# Least shot-noise roughness with an averaging window of finite width

### Where the small area enters

**Student:** For the image $I=I_0(1+V\cos kx)$, with pitch $p$ and $k=2\pi/p$, the edge variance is supposed to be least at the threshold $I/I_0=\sqrt{1-V^2}$, provided the averaging area is small. Small compared with what? An area shrunk to a point catches no photons.

**Lecturer:** To find out, we keep the averaging window in the derivation and look for the step that removes it. Let the image be uniform along the lines, with $0<V<1$. Let the absorption events form a Poisson process in the wafer plane, with mean density

$$n(x)=n_0(1+V\cos kx),\qquad n_0=\frac{\eta D\lambda}{hc}.$$

Here $D$ is the incident dose averaged over a period, $\eta$ the absorbed fraction and $\lambda$ the wavelength. The dose is fixed and the threshold is free, so the line width is free too.

The window has length $L$ along the line. Across the line it weights the events with a smooth, even, non-negative function $g(u)$ of unit integral and finite fourth moment. The signal is

$$S(x)=\frac{1}{n_0L}\sum_j g(x-x_j),$$

where the sum runs over the events in the strip of length $L$. The edge lies where $S$ crosses a threshold $t$, and $t=1$ is the mid-level.

**Student:** That is a weighted sum, so I can't set its variance equal to its mean as I would for a count.

**Lecturer:** Cut the strip into thin cells. Their counts are independent Poisson variables. Each cell adds its mean count times its weight to the mean of the sum, and its mean count times the square of its weight to the variance. This is Campbell's theorem, and it gives

$$\bar S(x)=\int g(u)\,\frac{I(x-u)}{I_0}\,du,\qquad \operatorname{Var}S(x)=\frac1{N_0}\int q(u)\,\frac{I(x-u)}{I_0}\,du, \tag{1}$$

with

$$q(u)=\frac{g(u)^2}{\int g^2\,du},\qquad A=\frac{L}{\int g^2\,du},\qquad N_0=n_0A .$$

This defines the averaging area $A$. The mean is smoothed with $g$, and the variance with the normalised square $q$.

We linearise the crossing about the point $x_0$ where $\bar S(x_0)=t$. A fluctuation $\delta S$ then moves the edge by $-\delta S/\bar S'(x_0)$, so the edge variance is

$$\sigma^2=\frac{\operatorname{Var}S(x_0)}{\bar S'(x_0)^2}. \tag{2}$$

Linearisation remains a premise throughout.

**Student:** Nothing has been assumed small about the window yet.

**Lecturer:** That happens now. The small-area assumption replaces $I(x-u)$ by $I(x)$ in both integrals of (1), while $N_0$ is kept. With $z=\cos kx_0$, equation (2) becomes

$$\sigma^2=\frac{1}{N_0k^2V^2}\,\frac{1+Vz}{1-z^2}.$$

For any $0<v<1$ and $|z|<1$, completing the square gives

$$\frac{1+vz}{1-z^2}=\frac{1+\sqrt{1-v^2}}{2}\left[1+\frac{(z-z_v)^2}{1-z^2}\right],\qquad z_v=-\frac{v}{1+\sqrt{1-v^2}}. \tag{3}$$

The bracket is least at $z=z_v$. Put $v=V$ and call that point $z_0$. The best threshold $1+Vz_0$ and the least variance are

$$t_0=\sqrt{1-V^2},\qquad \sigma_0^2=\frac{1+t_0}{2N_0k^2V^2}. \tag{4}$$

The optimum lies on the dark side because the slope is stationary at the mid-level, whereas the variance of the signal falls linearly towards the dark.

The replacement of $I(x-u)$ by $I(x)$ puts no condition on $L$, since the image does not vary along the line. "Small" refers to the width across the line, and $N_0$ can be made large through $L$ or the dose.

### Dropping the assumption

**Student:** Then the repair looks trivial. A window blurs the image, so I put the blurred contrast into $\sqrt{1-V^2}$.

**Lecturer:** That treats the two integrals in (1) as the same, but they have different kernels. Expand $\cos k(x-u)$; the sine terms drop out because $g$ and $q$ are even. What remains is

$$\bar S=1+V_s\cos kx,\qquad \operatorname{Var}S=\frac{1+V_n\cos kx}{N_0},$$

with a signal contrast and a noise contrast

$$V_s=V\int g(u)\cos ku\,du,\qquad V_n=V\int q(u)\cos ku\,du .$$

We take the window narrow enough for both to be positive. Equation (2) now reads

$$\sigma^2=\frac{1}{N_0k^2V_s^2}\,\frac{1+V_nz}{1-z^2},\qquad t=1+V_sz .$$

Identity (3) applies with $v=V_n$. Writing $r=\sqrt{1-V_n^2}$, we find

$$z_*=-\frac{V_n}{1+r},\qquad t_*=1-\frac{V_s}{V_n}(1-r),\qquad \sigma_*^2=\frac{1+r}{2N_0k^2V_s^2}. \tag{5}$$

The noise contrast fixes where the best edge lies. The signal contrast converts that position into a threshold and sets the slope. Your rule is recovered when $V_s=V_n$. With both contrasts positive we have $t_*<1$, so the optimum stays on the dark side.

### The first correction

**Student:** Equation (5) needs the whole shape of the window. What can I say if I know just how wide it is?

**Lecturer:** At first order you need two widths, the second moments

$$\mu_s=\int u^2g(u)\,du,\qquad \mu_n=\int u^2q(u)\,du .$$

Scale a window of fixed shape by a length $\ell$ and expand the cosine. Up to terms of order $(k\ell)^4$, the contrasts differ from $V$ by

$$\delta V_s=-\tfrac12Vk^2\mu_s,\qquad \delta V_n=-\tfrac12Vk^2\mu_n .$$

From (5), $dz_*/dV_n=-1/[r(1+r)]$, and $r=t_0$ at zero width. The best edge therefore moves by

$$\delta z_*=\frac{Vk^2\mu_n}{2t_0(1+t_0)} .$$

The threshold changes by $\delta t=z_0\,\delta V_s+V\,\delta z_*$. With $z_0=-V/(1+t_0)$ and $V^2=(1-t_0)(1+t_0)$ this is

$$\boxed{\;\delta t=\frac{k^2}{2}\,(1-t_0)\left(\mu_s+\frac{\mu_n}{t_0}\right)\;} \tag{6}$$

Both terms are positive, so for any of our windows the first correction moves the threshold towards the mid-level.

**Student:** I suspect part of that is bookkeeping. The old threshold was a level of $I/I_0$, and the new one is a level of the smoothed signal.

**Lecturer:** The $\mu_s$ term is that part: it is the change of the smoothed signal at the old edge position. The $\mu_n$ term comes from a displacement of the best edge. If you label the edge by the unsmoothed intensity there, $1+Vz_*$, the correction is the $\mu_n$ term alone.

The least variance changes too. At equal $N_0$, equation (5) gives a relative change $-2\,\delta V_s/V+\delta r/(1+t_0)$, where $\delta r=V^2k^2\mu_n/(2t_0)$. To first order,

$$\frac{\sigma_*^2}{\sigma_0^2}=1+k^2\left(\mu_s+\frac{1-t_0}{2t_0}\,\mu_n\right). \tag{7}$$

The first term in the parentheses is the loss of slope. The second arises because smoothing with $q$ reduces the noise contrast, which raises the noise at an edge on the dark side.

**Student:** Both corrections have $t_0$ in a denominator. For a perfect image they diverge, however narrow the window.

**Lecturer:** The expansion of the square root causes that. We expanded

$$r=\sqrt{t_0^2+V^2k^2\mu_n+\dots}$$

about $t_0$, which requires $V^2k^2\mu_n\ll t_0^2$ in addition to $k^2\mu_s\ll1$ and $k^2\mu_n\ll1$. These three conditions answer your first question. At $V=1$ you must return to (5). There $r\simeq k\sqrt{\mu_n}$, and so $t_*\simeq k\sqrt{\mu_n}$: the correction is finite, and it is linear in the width instead of quadratic. The expansion (6) relies on the image having a floor of light in its dark lines.

### The size of the correction in a flare-degraded image

**Student:** Then take an image whose floor comes from flare. How large is the effect?

**Lecturer:** Model flare by spreading a fraction $f$ of a fully modulated image uniformly. Then $I=I_0[(1-f)(1+\cos kx)+f]$ and $V=1-f$. Our setting is $V$ = 0.8, which corresponds to 20% flare and gives $t_0$ = 0.600.

For the window assume a Gaussian of standard deviation $s$. Its square is a Gaussian of standard deviation $s/\sqrt2$, so

$$\mu_s=s^2,\qquad \mu_n=\frac{s^2}{2},\qquad A=2\sqrt\pi\,sL,$$

$$V_s=Ve^{-k^2s^2/2},\qquad V_n=Ve^{-k^2s^2/4}.$$

Equations (6) and (7) become

$$\delta t=\frac{(1-t_0)(1+2t_0)}{4t_0}\,k^2s^2,\qquad \frac{\sigma_*^2}{\sigma_0^2}=1+\frac{1+3t_0}{4t_0}\,k^2s^2 .$$

At our contrast the two coefficients of $k^2s^2$ are 0.367 and 1.17.

Take as assumed model parameters $p$ = 32 nm and $s$ = 2 nm; the numbers that follow belong to this model. Then $k^2s^2$ = 0.154, and the ratio $V^2k^2\mu_n/t_0^2$ is 0.137. The first correction is $\delta t$ = 0.0565, of which 0.0308 is the change of label and 0.0257 the displacement of the edge. It raises the threshold to 0.657.

The unexpanded formula (5) has $V_s$ = 0.741 and $V_n$ = 0.770, and gives $t_*$ = 0.652. The first-order formula thus overestimates the shift by 8.7% of its value.

**Student:** And my rule with the blurred contrast?

**Lecturer:** It gives $\sqrt{1-V_s^2}$ = 0.672, which is too high. It amounts to putting $\mu_n=\mu_s$ in (6). For a Gaussian that multiplies the first correction by $(1+t_0)/(\tfrac12+t_0)$ = 1.45, so its error is of the same order as the correction itself.

The best threshold rises from $t_0$ as the window widens, as you can see in the plot against $s$ at fixed $V$ = 0.8 and $p$ = 32 nm. The first-order curve follows the full result (5) closely up to about our width of 2 nm and overshoots it increasingly beyond. Your rule also lies above (5), but it departs already at order $k^2s^2$, where the first-order curve is still accurate.

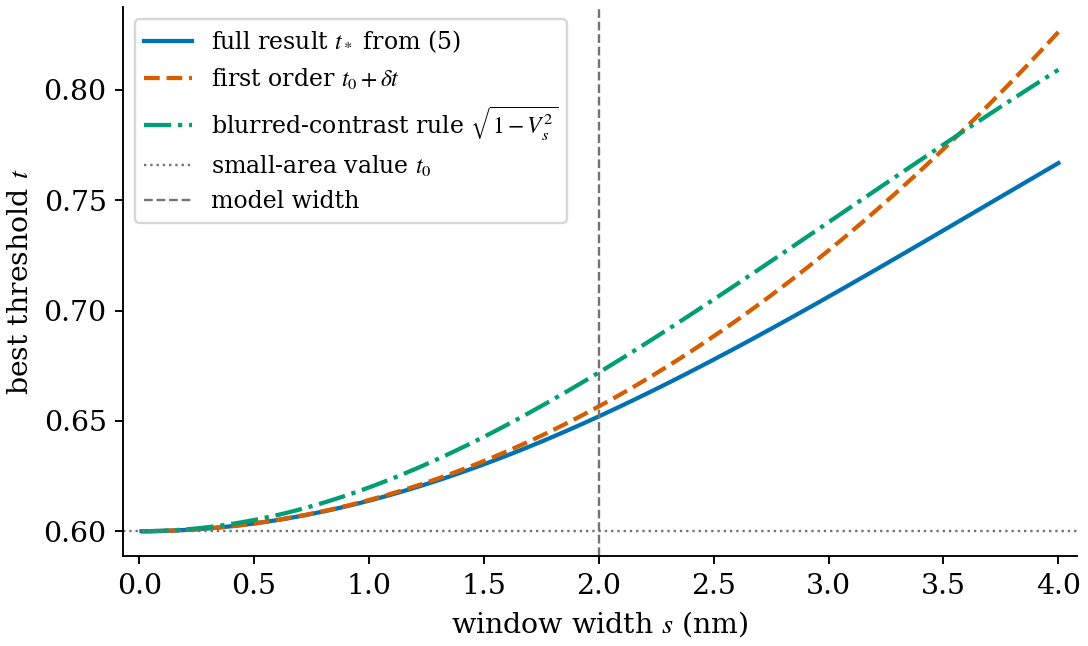

**Student:** I would like the roughness in nanometres as well.

**Lecturer:** For that, assume further $\lambda$ = 13.5 nm, $D$ = 60 mJ/cm², $\eta$ = 0.2 and $L$ = 10 nm. They give $n_0$ = 8.16 absorbed photons per nm², $A$ = 70.9 nm² and $N_0$ = 578. The small-area formula (4) predicts a standard deviation $\sigma_0$ = 0.237 nm for one edge, and (5) gives $\sigma_*$ = 0.259 nm. The variance is higher by 19.5%, of which the first correction (7) accounts for 18.0 percentage points. Neither this ratio nor $t_*$ depends on the dose, because $N_0$ is an overall factor in $\sigma^2$.

### The cost of keeping the old threshold

**Student:** A minimum is flat. If I ignore all this and apply the threshold $t_0$ to the smoothed signal, do I lose anything?

**Lecturer:** Identity (3) gives the fractional excess over the least variance at any threshold with $|t-1|<V_s$:

$$E(t)=\frac{\sigma^2(t)}{\sigma_*^2}-1=\frac{(z-z_*)^2}{1-z^2},\qquad z=\frac{t-1}{V_s}. \tag{8}$$

At $t=t_0$, to leading order, $z-z_*=-\delta t/V$ and $V^2(1-z^2)=2t_0(1-t_0)$. Hence

$$E(t_0)\simeq\frac{\delta t^2}{2t_0(1-t_0)},$$

which is of order $(ks)^4$. In our model this estimate is 0.67%, and (8) gives 0.70%. At the mid-level, $z=0$, the excess is $E(1)=z_*^2$, or 22.1%. For this window your objection holds: the old threshold costs less than one percent in variance, although the old formula underestimates the least variance by more than a tenth.

The comparison changes with the width. The table adds two more assumed widths at the same pitch and contrast, with $\sigma_0$ evaluated at each row's own $N_0$.

| $s$ (nm) | $t_0+\delta t$ | $t_*$ from (5) | $\sigma_*^2/\sigma_0^2$ from (7) | $\sigma_*^2/\sigma_0^2$ from (4), (5) | $E(t_0)$ (%) | $E(1)$ (%) |
|---|---|---|---|---|---|---|
| 1 | 0.614 | 0.614 | 1.045 | 1.046 | 0.042 | 24.2 |
| 2 | 0.657 | 0.652 | 1.180 | 1.195 | 0.70 | 22.1 |
| 4 | 0.826 | 0.767 | 1.720 | 2.001 | 15.0 | 15.7 |

For the widest window the old threshold incurs more than nine tenths of the excess of the mid-level, so nearly all the benefit of moving to the dark side is lost.

**Student:** So, compared with the small-area values at the same $N_0$, a finite width raises the best threshold and the least variance at order $k^2s^2$, while the penalty for not moving the threshold starts at order $k^4s^4$.

**Lecturer:** Yes, under the premises we used: Poisson absorption, a sinusoidal image at fixed dose, a fixed even window with positive $V_s$ and $V_n$, a sharp threshold and a linearised crossing. Equations (5) and (8) follow from those. Equations (6) and (7) need in addition $k^2\mu_s\ll1$, $k^2\mu_n\ll1$ and $V^2k^2\mu_n\ll1-V^2$, and the threshold $\sqrt{1-V^2}$ is their limit at zero width.